# Office hours: must the trap step be elastic?

**Student:** You claim that a trap halves the tunnelling exponent. Where does "elastic" enter?

**Lecturer:** In the trap's position. Let $\phi_B$ be the barrier energy, $F$ the magnitude of a uniform field, $q>0$ the elementary charge and $m$ the tunnelling mass. Energies count from the metal Fermi level, where the electron starts, so the band edge is $\phi_B-qFx$. Direct WKB tunnelling has probability $e^{-G}$ with

$$G=\frac{2}{\hbar}\int_0^{\phi_B/qF}\!\sqrt{2m(\phi_B-qFx)}\,dx=\frac{4\sqrt{2m}\,\phi_B^{3/2}}{3\hbar qF}.$$

Now let the captured electron lose energy $\varepsilon$. A trap of depth $D$ below the local band edge then has its level at $-\varepsilon$, so it sits at $x_t=(\phi_B-D+\varepsilon)/(qF)$. The exponents for entering and leaving are

$$a=G\left[1-\left(\frac{D-\varepsilon}{\phi_B}\right)^{3/2}\right],\qquad b=G\left(\frac{D}{\phi_B}\right)^{3/2}.$$

Elastic means $\varepsilon=0$, and then $a+b=G$.

**Student:** A fixed sum doesn't make each one half.

**Lecturer:** The steps happen in sequence, so their mean times add. Assume one constant prefactor $\nu$ for both steps and no return to the metal:

$$\tau=\frac{e^{a}+e^{b}}{\nu},\qquad \text{rate}=\frac1\tau.$$

For $\varepsilon=0$, $e^{G-b}+e^{b}$ is convex in $b$ and smallest at $b=G/2$. Hence $D_0=\phi_B/2^{2/3}$, and the rate is $\tfrac{\nu}{2}e^{-G/2}$, with

$$\frac G2=\frac{2\sqrt{2m}\,\phi_B^{3/2}}{3\hbar qF}.$$

**Student:** With a loss, the sum exceeds $G$. Surely the rate pays for the whole excess?

**Lecturer:** It pays half, to first order. At the best depth $\partial\tau/\partial D=0$, so readjusting $D$ adds no first-order change to $\tau$. What remains is the explicit dependence of $a$ on $\varepsilon$, and entry takes half of the total time:

$$\Delta\ln\tau=\frac12\,\frac{\partial a}{\partial\varepsilon}\,\varepsilon=\frac{\kappa_t\,\varepsilon}{qF},\qquad \kappa_t=\frac{\sqrt{2mD_0}}{\hbar}.$$

The corrected exponent is therefore

$$\frac G2+\frac{\kappa_t\varepsilon}{qF}=\frac G2\left(1+\frac{3}{2^{4/3}}\frac{\varepsilon}{\phi_B}\right).$$

**Student:** And the best trap stays put?

**Lecturer:** No. Setting $\partial\tau/\partial D=0$ gives $\sqrt{D-\varepsilon}\,e^{a}=\sqrt{D}\,e^{b}$, so $a-b\simeq\varepsilon/(2D_0)$. Put $D=D_0+\delta$. Expanding the exponents gives $a-b\simeq 3G(\varepsilon-2\delta)/(4D_0)$, and therefore

$$\delta=\varepsilon\left(\frac12-\frac1{3G}\right).$$

**Student:** Numbers, please. Pt on InAlN.

**Lecturer:** Take a model contact with $\phi_B=$ 1.5 eV and $F=$ 4 × 10⁶ V/cm, an assumed mass of 0.3 free-electron masses and an assumed loss of 50 meV.

| Quantity | Value |
|---|---|
| Direct exponent $G$ | 17.2 |
| Elastic two-step exponent $G/2$ | 8.59 |
| Elastic best depth $D_0$ | 0.945 eV |
| Depth shift $\delta$ | 24.0 meV |
| Added exponent $\kappa_t\varepsilon/(qF)$ | 0.341 |
| Rate relative to elastic | 0.711 |

**Student:** You truncated at first order. Why trust that?

**Lecturer:** Minimise the full $\tau$ numerically at this loss: $\ln\tau$ rises by 0.341, against 0.341 from the formula. In this model, the loss raises the half exponent by 4.0 percent and multiplies the best-trap rate by 0.711.

How does an energy loss change the rate through traps of different depths? The plot shows the full two-step rate against $D$, relative to the best elastic rate, for losses of 0, 50 and 100 meV, with $\phi_B=$ 1.5 eV, $F=$ 4 × 10⁶ V/cm and a mass of 0.3 free-electron masses held fixed. As the loss grows, the peak drops and moves to deeper traps; well beyond the peak the curves merge, because leaving the trap then sets the rate.

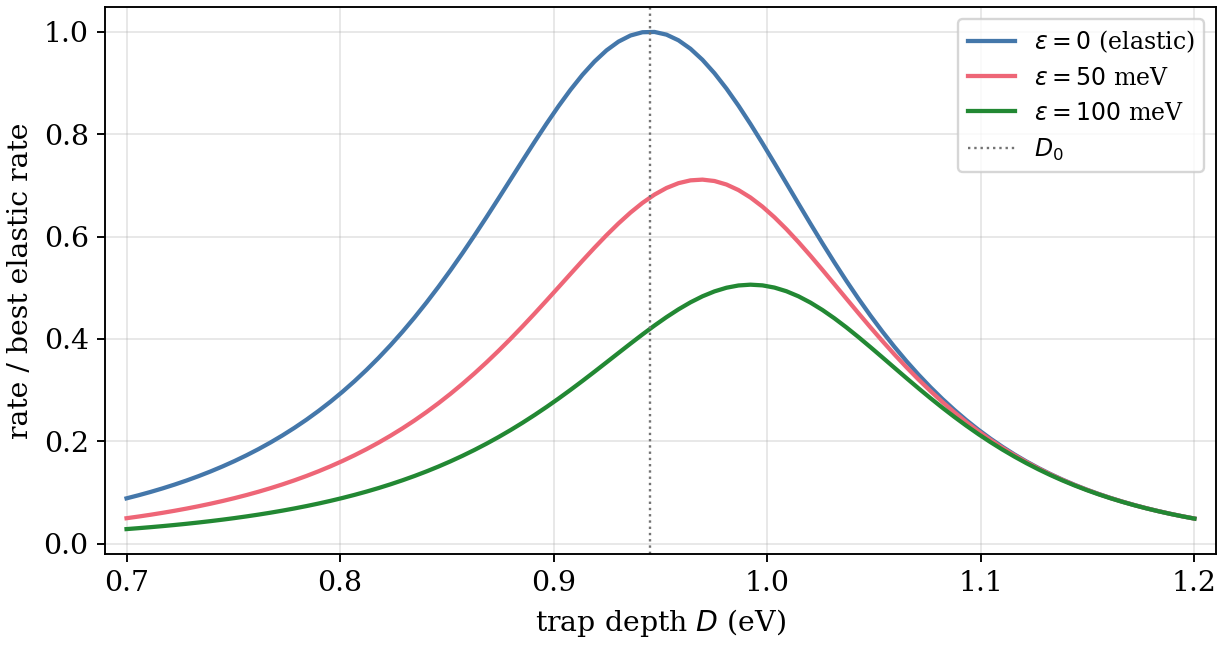

